Kuramoto–Sivashinsky equation for a meandering step near threshold

RESULT

An isolated step lies along y and advances towards +z during growth. Its position in the frame of the flat step is ζ(y,t). Just above the meandering threshold it obeys, at leading order,

ζ_t = −ν ζ_yy − K ζ_yyyy + (v/2) ζ_y²,

ν = (ΩD/2)(Fτ − c_eq − 2c_eqΓ/x_s),
K = (3/4) ΩD c_eqΓ x_s,
v = 2ΩD c_eqΓ/x_s².

Subscripts y and t denote derivatives. F is the flux per area, D the adatom diffusivity, τ the desorption time, x_s = √(Dτ) the diffusion length, Ω the area per atom and c_eq the equilibrium adatom density at a straight step. The capillary length is Γ = Ωγ̃/(k_BT), with γ̃ the step stiffness.

The coefficient K has two parts. Capillarity supplies (1/2) ΩD c_eqΓ x_s, and the response of the diffusion field to the growth drive supplies the remaining (1/4) ΩD c_eqΓ x_s.

PREMISES

1. The lower terrace fills z > ζ. The step exchanges atoms with this terrace alone (one-sided model).
2. The adatom density c is quasi-static: D∇²c − c/τ + F = 0, with c → Fτ far from the step.
3. Attachment is fast, so at the step c = c_eq(1 + Γκ). The curvature κ = −ζ_yy/(1 + ζ_y²)^(3/2) is positive on a bulge towards the lower terrace.
4. The normal velocity is ΩD ∂c/∂n, with n pointing into the lower terrace. In the laboratory frame this reads ζ_t = ΩD(c_z − ζ_y c_y), taken at z = ζ.

SCALED PROBLEM AND LINEAR GROWTH RATE

Let G = ΩD c_eqΓ. Measure lengths in x_s, time in x_s³/G and density in c_eqΓ/x_s. The scaled coordinates are Y and Z, the scaled time is θ, the scaled step position is h, and u is the scaled value of c − Fτ. One parameter remains:

r = (Fτ − c_eq) x_s/(c_eqΓ).

The problem becomes

u_YY + u_ZZ = u, with u → 0 for Z → ∞,
u = −r + κ at Z = h, with κ now the scaled curvature,
h_θ = u_Z − h_Y u_Y at Z = h.

The flat step has u₀ = −r e^(−Z) and advances at the scaled speed r.

Now perturb the step by h = a cos(QY), with Q = q x_s and small a. The decaying correction to the field is aB e^(−SZ) cos(QY), where S = √(1 + Q²). At first order in a the step condition reads r + B = Q², so B = Q² − r. The velocity condition gives the scaled growth rate

w = −r − SB = r(S − 1) − SQ².

The first term is the drive of the diffusion field and the second is capillary damping. Since Q² = (S − 1)(S + 1), the same rate is

w = (S − 1)(r − S − S²).

For Q > 0 we have S > 1 and S + S² > 2. Every mode therefore decays if r ≤ 2, and a band of long waves grows if r > 2. The threshold is r = 2, that is, Fτ − c_eq = 2c_eqΓ/x_s. Define the distance from threshold by r = 2(1 + ε). Thus ε is the relative increase of the excess density Fτ − c_eq over its threshold value, not the relative increase of F.

WRONG ATTEMPT (its value of K is false)

The drive destabilises the step and capillarity stabilises it. The attempt therefore takes the growing Q² term from the drive and seeks the damping Q⁴ term in the capillary part alone.

Drive: r(S − 1) ≈ rQ²/2.
Capillarity: −SQ² ≈ −Q² − Q⁴/2.

Adding the two with r = 2(1 + ε) gives

w ≈ εQ² − (1/2)Q⁴. [wrong]

Restoring the units gives

K_wrong = (1/2) ΩD c_eqΓ x_s. [wrong]

The fastest-growing mode would then have Q² = ε and the scaled growth rate ε²/2. The neutral mode would have Q² = 2ε. All three statements are false.

SYMPTOM

Set the drive to its threshold value, r = 2, where the Q² term vanishes and the fourth-order term stands alone. The full growth rate factorises there:

w = (S − 1)(2 − S − S²) = −(S − 1)²(S + 2).

As Q → 0, (S − 1)/Q² → 1/2 and S + 2 → 3. Hence w/Q⁴ → −3/4, whereas the attempt requires −1/2.

The fastest mode shows the same conflict above threshold. Written as a function of S, the full rate is w = (r + 1)S − r − S³. Its derivative r + 1 − 3S² vanishes at

S² = (r + 1)/3 = 1 + 2ε/3, so Q² = 2ε/3.

The second derivative −6S is negative, so this is the maximum. The attempt puts it at Q² = ε. The ratio of the two values is 3/2 for every ε > 0, so approaching the threshold does not remove the discrepancy.

FAULTY LINE

The faulty line is "r(S − 1) ≈ rQ²/2". To the order kept in the capillary part, it must read

r(S − 1) = rQ²/2 − rQ⁴/8 + O(Q⁶).

Near threshold r tends to 2, not to 0. The omitted term is then −Q⁴/4, half as large as the capillary term −Q⁴/2 and of the same sign. The Q² parts of drive and capillarity nearly cancel, but their Q⁴ parts add.

MENDED DERIVATION

Step 1: linear terms. Expanding both parts of w to fourth order gives

w = (r/2 − 1)Q² − (r/8 + 1/2)Q⁴ + O(Q⁶).

With r = 2(1 + ε), the first coefficient is ε. The second tends to 3/4 at threshold. A factor Q² represents −∂²/∂Y² and a factor Q⁴ represents ∂⁴/∂Y⁴, so the linear part of the step equation is

h_θ = −ε h_YY − (3/4) h_YYYY.

Step 2: quadratic term. Let S now denote the operator that multiplies the mode e^(iQY) by √(1 + Q²). Up to two derivatives, S = 1 − (1/2)∂²/∂Y². Write the field as u₀ + u₁ + u₂, ordered by powers of h. The first-order step condition gives, at Z = 0,

u₁ = −r h − h_YY.

The curvature has no quadratic part. The second-order step condition is therefore −(r/2)h² − h S u₁ + u₂ = 0, or

u₂ = (r/2)h² + h S u₁.

The quadratic part of the velocity is

V₂ = (r/2)h² + h S²u₁ − S u₂ − h_Y u₁_Y.

Keep terms with at most two derivatives:

S u₁ = −r h + (r/2 − 1)h_YY,
S²u₁ = −r h + (r − 1)h_YY,
u₂ = −(r/2)h² + (r/2 − 1)h h_YY,
S u₂ = −(r/2)h² + (r/2 − 1)h h_YY + (r/2)(h_Y² + h h_YY).

In V₂ the h² terms have the coefficient r/2 − r + r/2 = 0. The h h_YY terms have the coefficient (r − 1) − (r/2 − 1) − r/2 = 0. The h_Y² terms have the coefficient −r/2 + r = r/2. Hence

V₂ = (r/2)h_Y²,

which tends to h_Y² at threshold.

Step 3: ordering. The growing band has Q² of order ε and growth rates of order ε². Take h of order ε, each Y derivative of order ε^(1/2) and the θ derivative of order ε². Then h_θ, ε h_YY, h_YYYY and h_Y² are all of order ε³.

The remaining terms are smaller by at least one factor ε. The sixth-derivative linear term, the quadratic terms with four derivatives and the cubic terms with two derivatives are of order ε⁴ or higher. Replacing r by 2 in the coefficients of h_YYYY and h_Y² also causes changes of order ε⁴. Terms without derivatives are absent, because shifting the whole step along z does not change its velocity. Terms with an odd number of derivatives are absent by the reflection Y → −Y.

In the frame of the flat step the leading equation is therefore

h_θ = −ε h_YY − (3/4) h_YYYY + h_Y².

Step 4: original units. Multiplication by the length and time scales gives

ν = εG/x_s, K = (3/4)G x_s, v/2 = G/x_s².

Since ε = (r − 2)/2, the first coefficient is (ΩD/2)(Fτ − c_eq − 2c_eqΓ/x_s). These are the coefficients stated at the start.

CONSEQUENCES OF THE MENDED COEFFICIENT

A mode of wavenumber q grows at the rate νq² − Kq⁴. Its maximum is at q² = (1/2)(ν/K), with the rate (1/4)(ν²/K). The fastest wavelength and its e-folding time are

λ = 2π x_s √(3/(2ε)),
t_e = 4(K/ν²) = 3x_s³/(ε²G).

The mended equation places the maximum at Q² = 2ε/3, the position found from the full growth rate.

The nonlinear scales follow from the substitution y = √(K/ν) y′, t = (K/ν²) t′ and ζ = (ν/v) ζ′. It removes all coefficients:

ζ′_t′ = −ζ′_y′y′ − ζ′_y′y′y′y′ + (1/2)ζ′_y′².

The height unit is ν/v = εx_s/2. It does not contain K, so the slip leaves it unchanged. The length unit contains √K and the time unit contains K, so the slip shortens both.

SIZE OF THE ERROR IN THE SETTING

The setting is a step on Si(111) at 1100 °C, with the excess density 5 percent above threshold. It is represented here by a model step with these assumed parameters:

area per atom Ω = 0.06 nm²
step stiffness γ̃ = 0.5 eV/nm
diffusion length x_s = 1000 nm
diffusivity D = 10⁻⁵ cm²/s
equilibrium density c_eq = 0.2 nm⁻²

The dimensional values below belong to this model, not to silicon.

With the zero of the Celsius scale at 273.15 K, the temperature is T = 1373 K. The capillary length is Γ = 0.254 nm. The relative supersaturation Fτ/c_eq − 1 = 2(1 + ε)Γ/x_s is 5.32 × 10⁻⁴. The mended coefficients are

ν = 152 nm²/s
K = 2.28 × 10⁹ nm⁴/s
v = 6.08 nm/s

Comparison of the two equations:

Fastest wavelength: mended 34.4 µm; wrong 28.1 µm.
E-folding time of that mode: mended 3.94 × 10⁵ s; wrong 2.63 × 10⁵ s.
Neutral value of Q²: mended 0.0667; wrong 0.100.

The full growth rate vanishes where S² + S = r, which gives a neutral value of Q² = 0.0670. Its maximum in scaled units is 8.29 × 10⁻⁴, compared with ε²/3 = 8.33 × 10⁻⁴ from the mended equation and ε²/2 = 0.00125 from the wrong one.

The scaled growth rate w is plotted against Q² for the full problem, the mended equation and the wrong one, with ε fixed at 5 percent. The mended curve stays close to the full rate across the growing band, while the wrong curve peaks too high and at too large a Q², and crosses zero too late.

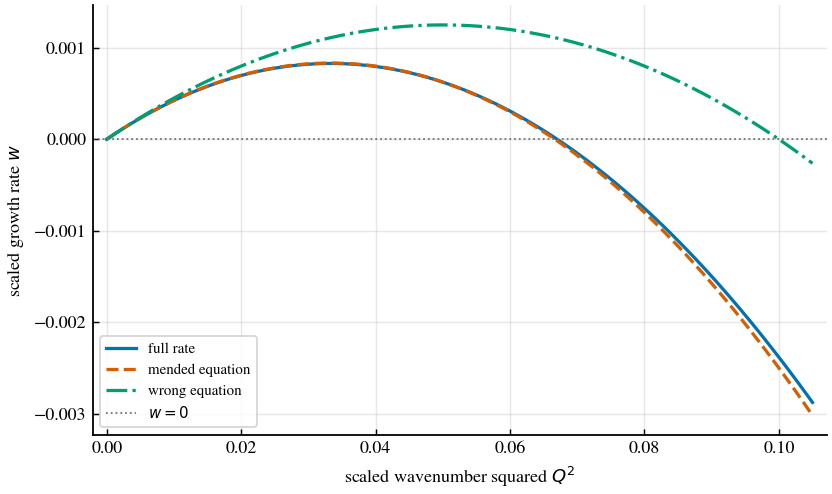

The slip makes the predicted wavelength too short by the factor √(2/3), an error of 18.4 percent. It makes the predicted peak growth rate too large by the factor 3/2, an error of 50 percent. Neither relative error depends on the assumed parameters.

The height unit εx_s/2 is 25 nm in both equations. Because the wrong equation combines this height with a length unit that is too short, its slope unit is too large by the factor √(3/2), an error of 22.5 percent.